# Growth stress of a plated film as a function of plating rate

A plated layer spends a short time at the surface before the next layer covers it. During that time atoms can enter or leave its grain boundaries and change its stress. The derivation below turns this competition into a formula for the steady growth stress $\sigma$ at growth rate $v$ and grain size $L$:

$$
\sigma=\sigma_C+(\sigma_T-\sigma_C)\,\exp\!\left(-\frac{\beta D}{L v}\right).
$$

Here $\sigma_T$ is the stress at which a new boundary segment forms, $\sigma_C$ is the stress toward which it relaxes, $D$ is the surface diffusivity, and $\beta$ is a dimensionless number that the derivation supplies.

## Conventions and premises

Tensile stress is positive. The stress is equal in both in-plane directions, and the film surface carries no normal load. The film grows in layers of height $b$, each completed in the time $b/v$.

1. **Geometry.** The grains are square columns of width $L$, separated by vertical boundaries. At a given plating rate, $L$ does not change from layer to layer. The substrate fixes the in-plane distance between grain centres.
2. **Formation.** When a layer forms, its boundary segments close at the stress $\sigma_T$.
3. **Exchange.** While a layer is at the surface, its boundary segments exchange atoms with mobile adatoms. The adatoms occupy a fraction $C_s$ of the sites on a square surface lattice of spacing $a$. The atomic volume is $\Omega=a^3$.
4. **Burial.** The next layer ends the exchange. A buried segment keeps its stress.
5. **Elasticity.** Each layer responds linearly, with biaxial modulus $M$, and its stress is uniform.
6. **Small driving force.** The chemical-potential difference that drives the exchange is small compared with $k_BT$. A later section removes this premise and gives the resulting correction.
7. **Constant parameters.** $\sigma_T$, $C_s$, $D$ and the excess chemical potential of the adatoms do not depend on $v$ or $L$.

## Step 1: inserted atoms change the stress

Let $\delta$ be the width of material inserted into each boundary of the surface layer, averaged along the boundary. At formation $\delta=0$ and $\sigma=\sigma_T$.

The distance between grain centres is fixed, so the inserted material takes its room from the grains. Each grain is shortened by $\delta$ in both in-plane directions. For $\delta\ll L$ the strain changes by $-\delta/L$, and linear elasticity gives

$$
\sigma=\sigma_T-\frac{M\delta}{L},
\qquad
\frac{d\sigma}{dt}=-\frac{M}{L}\frac{d\delta}{dt}.
\tag{1}
$$

Insertion makes the stress more compressive. Removal, with $\delta<0$, makes it more tensile.

The same inserted width produces a smaller strain in a larger grain. This is the origin of the factor $1/L$ in the final exponent.

## Step 2: the driving force fixes the relaxed stress

Let $\mu_0$ be the chemical potential of an atom in an unstressed boundary. When an atom of volume $\Omega$ enters a boundary under normal stress $\sigma$, the boundary opens and the stress does the work $\sigma\Omega$. The chemical potential in the boundary is therefore

$$
\mu_b=\mu_0-\sigma\Omega .
$$

Write the chemical potential of the adatoms as $\mu_s=\mu_0+\delta\mu$. The driving force for insertion is

$$
\Delta\mu=\mu_s-\mu_b=\delta\mu+\sigma\Omega .
$$

It vanishes at the stress

$$
\sigma_C=-\frac{\delta\mu}{\Omega},
\qquad\text{so that}\qquad
\Delta\mu=(\sigma-\sigma_C)\,\Omega .
\tag{2}
$$

For $\delta\mu>0$ the relaxed stress $\sigma_C$ is compressive: the adatoms keep entering the boundary until compression balances their excess chemical potential.

## Step 3: the exchange rate

An adatom on a square lattice hops in four directions. If its total hop rate is $\Gamma$, then $D=\Gamma a^2/4$, and the hop rate in one chosen direction is $\Gamma/4=D/a^2$.

A boundary has $1/a$ neighbouring sites per unit length on each of its two sides. A fraction $C_s$ of these sites holds an adatom. The rate of hops into the boundary, per unit length, is

$$
J_{\rm in}=2\cdot\frac{C_s}{a}\cdot\frac{D}{a^2}=\frac{2C_sD}{a^3}.
$$

Detailed balance sets the ratio of outward to inward hops to $\exp(-\Delta\mu/k_BT)$. The net rate is

$$
J=\frac{2C_sD}{a^3}\left[1-\exp\!\left(-\frac{\Delta\mu}{k_BT}\right)\right].
\tag{3}
$$

Per unit length, the inserted material in a layer of height $b$ has volume $b\delta$. Hence $b\,d\delta/dt=\Omega J$. With $\Omega=a^3$,

$$
\frac{d\delta}{dt}=\frac{2C_sD}{b}\left[1-\exp\!\left(-\frac{\Delta\mu}{k_BT}\right)\right].
\tag{4}
$$

## Step 4: exponential relaxation

For a small driving force, $1-\exp(-\Delta\mu/k_BT)$ reduces to $\Delta\mu/k_BT$. Put this and equation (2) into equation (4), and the result into equation (1):

$$
\frac{d\sigma}{dt}
=-\frac{M}{L}\cdot\frac{2C_sD}{b}\cdot\frac{(\sigma-\sigma_C)\Omega}{k_BT}
=-\frac{\sigma-\sigma_C}{\tau},
$$

with the relaxation time

$$
\tau=\frac{bL}{\beta D},
\qquad
\beta=\frac{2C_sM\Omega}{k_BT}.
\tag{5}
$$

Both $M\Omega$ and $k_BT$ are energies, so $\beta$ is dimensionless. Separation of variables, with $\sigma=\sigma_T$ at $t=0$, gives

$$
\int_{\sigma_T}^{\sigma(t)}\frac{d\sigma'}{\sigma'-\sigma_C}=-\frac{t}{\tau}
\quad\Longrightarrow\quad
\sigma(t)=\sigma_C+(\sigma_T-\sigma_C)e^{-t/\tau}.
\tag{6}
$$

## Step 5: burial ends the relaxation

The next layer arrives after $t=b/v$. At that moment

$$
\frac{t}{\tau}=\frac{b}{v}\cdot\frac{\beta D}{bL}=\frac{\beta D}{Lv}.
$$

The layer height cancels. A thicker layer is exposed for longer, but it needs proportionally more inserted material for the same change of stress.

Equation (6) at the moment of burial becomes

$$
\boxed{\;
\sigma=\sigma_C+(\sigma_T-\sigma_C)\,e^{-v_*/v},
\qquad v_*=\frac{\beta D}{L}
\;}
\tag{7}
$$

Every later layer starts at the same $\sigma_T$, relaxes for the same time and is buried at the same $\sigma$. This repetition is the steady state.

## What a film-force measurement has to extract

The film force per unit width is the stress integrated over thickness,

$$
F(h)=\int_0^h\sigma(z)\,dz .
$$

Suppose steady growth starts at thickness $h_0$, where the force is $F_0$. Counting completed layers, the force at a larger thickness is $F=F_0+\sigma(h-h_0)$. Therefore

$$
\frac{\Delta F}{\Delta h}=\sigma,
\qquad
\frac{F}{h}=\sigma+\frac{F_0-\sigma h_0}{h}.
$$

The slope of force against thickness gives the stress in equation (7). The mean stress $F/h$ also contains the history of the first layers, with a weight that falls as $1/h$.

## How rate and grain size act

Take $\sigma_T>0>\sigma_C$. The two limits of equation (7) are

- $v\ll v_*$: the layer relaxes fully and $\sigma\to\sigma_C$, which is compressive;
- $v\gg v_*$: the layer is buried as formed and $\sigma\to\sigma_T$, which is tensile.

Between them the stress passes through zero. Setting $\sigma=0$ gives $e^{-v_*/v_0}=-\sigma_C/(\sigma_T-\sigma_C)$, and hence

$$
v_0=\frac{v_*}{\ln\!\left[(\sigma_T-\sigma_C)/(-\sigma_C)\right]}.
\tag{8}
$$

At fixed grain size the sensitivity to rate is

$$
\frac{d\sigma}{dv}=(\sigma_T-\sigma_C)\frac{v_*}{v^2}e^{-v_*/v}>0 .
\tag{9}
$$

At the zero-stress rate this equals $-\sigma_Cv_*/v_0^2$. To find the steepest point, set $u=v/v_*$ and differentiate $u^{-2}e^{-1/u}$. The derivative is $u^{-4}(1-2u)e^{-1/u}$, which changes from positive to negative at $u=1/2$. The steepest point is therefore $v=v_*/2$.

Rate and grain size enter through the product $Lv$. If the grain size is halved, the rate must be doubled to keep the same stress. If $L$ differs between plating rates, the value $L(v)$ belongs in the exponent, because the derivation needs a constant $L$ at each rate separately.

## Obtaining the parameters from three rates

Let deposits with the same $L$ be grown at $v$, $v/2$ and $v/3$, with steady stresses $S_1$, $S_2$ and $S_3$. Define $q=e^{-v_*/v}$ and $A=\sigma_T-\sigma_C$. Equation (7) gives

$$
S_1=\sigma_C+Aq,\qquad S_2=\sigma_C+Aq^2,\qquad S_3=\sigma_C+Aq^3 .
$$

The differences are $S_1-S_2=Aq(1-q)$ and $S_2-S_3=Aq^2(1-q)$. Their ratio yields $q$, and thus

$$
v_*=v\,\ln\frac{S_1-S_2}{S_2-S_3}.
$$

Next, $S_1S_3-S_2^2=\sigma_CAq(1-q)^2$ and $S_1+S_3-2S_2=Aq(1-q)^2$. It follows that

$$
\sigma_C=\frac{S_1S_3-S_2^2}{S_1+S_3-2S_2},
\qquad
\sigma_T=\sigma_C+\frac{S_1-\sigma_C}{q}.
$$

Three stresses thus determine the three parameters $\sigma_C$, $\sigma_T$ and $v_*$. They do not separate $C_s$ from $D$, because these enter $v_*$ as a product.

## Removing the small-force premise

The exponential in equation (4) can be kept. Define the scaled driving force $x=(\sigma-\sigma_C)\Omega/k_BT$, with initial value $x_0=(\sigma_T-\sigma_C)\Omega/k_BT$. Equations (1), (2) and (4) become

$$
\frac{dx}{dt}=-\frac{1-e^{-x}}{\tau}.
$$

Multiplying by $e^x$ gives $d(e^x-1)/dt=-(e^x-1)/\tau$. The quantity $e^x-1$ therefore decays exponentially. At burial,

$$
\sigma_{\rm full}=\sigma_C+\frac{k_BT}{\Omega}
\ln\!\left[1+\left(e^{x_0}-1\right)e^{-v_*/v}\right].
\tag{10}
$$

For $|x_0|\ll1$ this reduces to equation (7). For $x_0>0$, the inequality $1-e^{-x}<x$ means that the full law takes longer to reach any given stress between $\sigma_T$ and $\sigma_C$. Its stress at burial is then higher than that of equation (7).

## Numerical illustration: nickel from sulfamate

Consider a model nickel deposit plated from a sulfamate bath at 323 K, at rates from 1 to 50 nm/s. The grains are assumed to have a cube axis along the film normal.

**Elastic input.** The compiled room-temperature constants listed by Blaschke are $C_{11}=$ 248.1 GPa and $C_{12}=$ 154.9 GPa. The model uses them at the bath temperature. For equal in-plane strains $\varepsilon$ and a free surface, the normal strain is $\varepsilon_z=-2C_{12}\varepsilon/C_{11}$. The in-plane stress is $(C_{11}+C_{12})\varepsilon+C_{12}\varepsilon_z$, so

$$
M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}} .
$$

This gives $M=$ 210 GPa.

**Assumed model parameters.**

| Quantity | Assumed value |
|---|---|
| Grain size $L$ | 100 nm |
| Lattice spacing $a$ | 0.22 nm |
| Formation stress $\sigma_T$ | 150 MPa |
| Excess chemical potential $\delta\mu$ | 3.5 meV |
| Adatom fraction $C_s$ | 0.01 |
| Surface diffusivity $D$ | 100 nm²/s |

**Derived parameters.** Equation (2) gives $\sigma_C=$ −52.7 MPa. Equation (5) gives $\beta=$ 10.0, and equation (7) gives $v_*=$ 10.0 nm/s. The initial scaled driving force is $x_0=$ 0.484, so the table lists the full law beside the exponential law.

| $v$ (nm/s) | $\sigma$ from (7) (MPa) | $\sigma_{\rm full}$ from (10) (MPa) |
|---:|---:|---:|
| 1 | −52.7 | −52.7 |
| 5 | −25.3 | −18.8 |
| 10 | 21.8 | 33.6 |
| 20 | 70.2 | 81.4 |
| 50 | 113 | 120 |

The model deposit is compressive at the slowest rate and tensile at the fastest. Equation (8) places zero stress at $v_0=$ 7.43 nm/s. There the stress changes by 9.56 MPa for each nm/s of rate, to first order.

The full law places zero stress at 6.52 nm/s, which is 12 percent lower. This shift is the cost of the small-force premise for these parameters.

The full law crosses zero stress at a lower plating rate than the exponential law. The curves show the steady growth stress from equations (10) and (7) against $v$, with the grain size fixed at $L=$ 100 nm, the temperature at 323 K and the other parameters as assumed above. Both laws approach $\sigma_C$ at slow plating and $\sigma_T$ at fast plating, so the small-force premise matters mainly at the rates between.

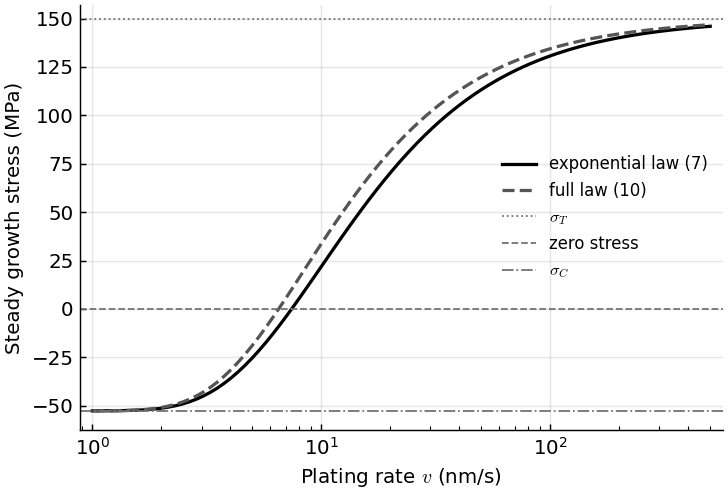

At the slowest rate the inserted width is $\delta=L(\sigma_T-\sigma)/M=$ 0.0967 nm, averaged along the boundary. The corresponding strain $\delta/L$ is 9.67 × 10⁻⁴, which agrees with the premise $\delta\ll L$ in Step 1.

The stresses and rates in this illustration belong to the model, since they rest on the assumed parameters. Within it, plating at $v_0$ gives zero steady growth stress according to equation (7); slower plating gives compression and faster plating gives tension.